Follow one electron in a uniform electron gas, a simple model of a metal. Its momentum $k$ lies just below the Fermi momentum $k_F$, the highest one occupied. A weak, static density ripple of wave number $q$ mixes its state with one just above $k_F$. In panel (a), this takes the electron from the left edge of the grey band to the right edge, a step of $q=0.2\,k_F$.

The height $\psi$ shows how strongly exchange, the quantum effect between electrons of equal spin, couples it to electrons at the Fermi surface. Screening cuts the repulsion off beyond a distance of about $1/\lambda$. In panel (b), $\mu$ is the coefficient that multiplies the squared density slope in the exchange energy.

**Remove the screening completely ($\lambda=0$). Then stretch the ripple, so that $q$ shrinks towards zero and the electron's step becomes ever shorter. Where does $81\mu$ end up?**

**A.** On the plateau of the dashed curve  
**B.** At the lower left end of the magenta curve  
**C.** Close to the dotted line  
**D.** At zero

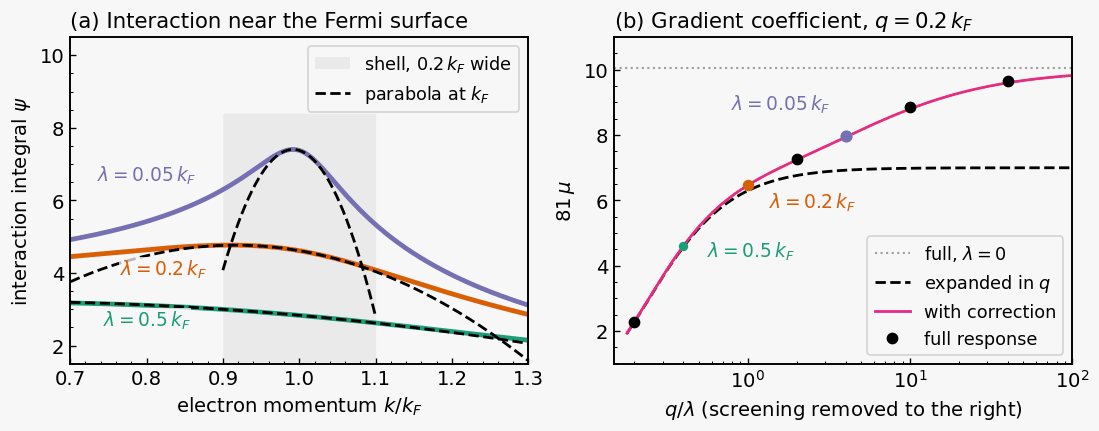

**Answer: C.**

Start with the electron on the blue curve, $\lambda=0.05\,k_F$. At the left edge of the band, $\psi$ is about 6.3, but the parabola gives only about 4.1, roughly a third too low. An expansion in small $q$ relies on such parabolas, and panel (b) shows the cost: compare the blue point with the dashed curve directly below it.

For this electron, a longer ripple helps. With $q$ cut to a quarter, its step is $0.05\,k_F$, as short as $\lambda$, and stays on the rounded top of the peak, where curve and parabola agree.

That rounded top is about $\lambda$ wide. At $\lambda=0$ it has gone: the peak is an infinitely sharp spike at $k_F$, and no step is short enough to make it look like a parabola. However small $q$ becomes, $q/\lambda$ stays infinite, beyond the right end of panel (b). The full calculation gives a limit just below the dotted line, which is drawn for $q=0.2\,k_F$.

**Why not A?** The plateau belongs to the opposite order: first $q\to0$ with some screening left, then $\lambda\to0$. The electron then always crosses a rounded top. The two orders give different coefficients, and the gap between plateau and dotted line shows by how much.

**Why not B?** All of panel (b) has the same $q$, so its left end means strong screening, not a long ripple. At $q/\lambda=0.2$, $\lambda$ is as large as $k_F$ itself.

**Why not D?** The gradient energy does vanish as the ripple flattens out, but because the squared slope vanishes. The coefficient in front of it need not.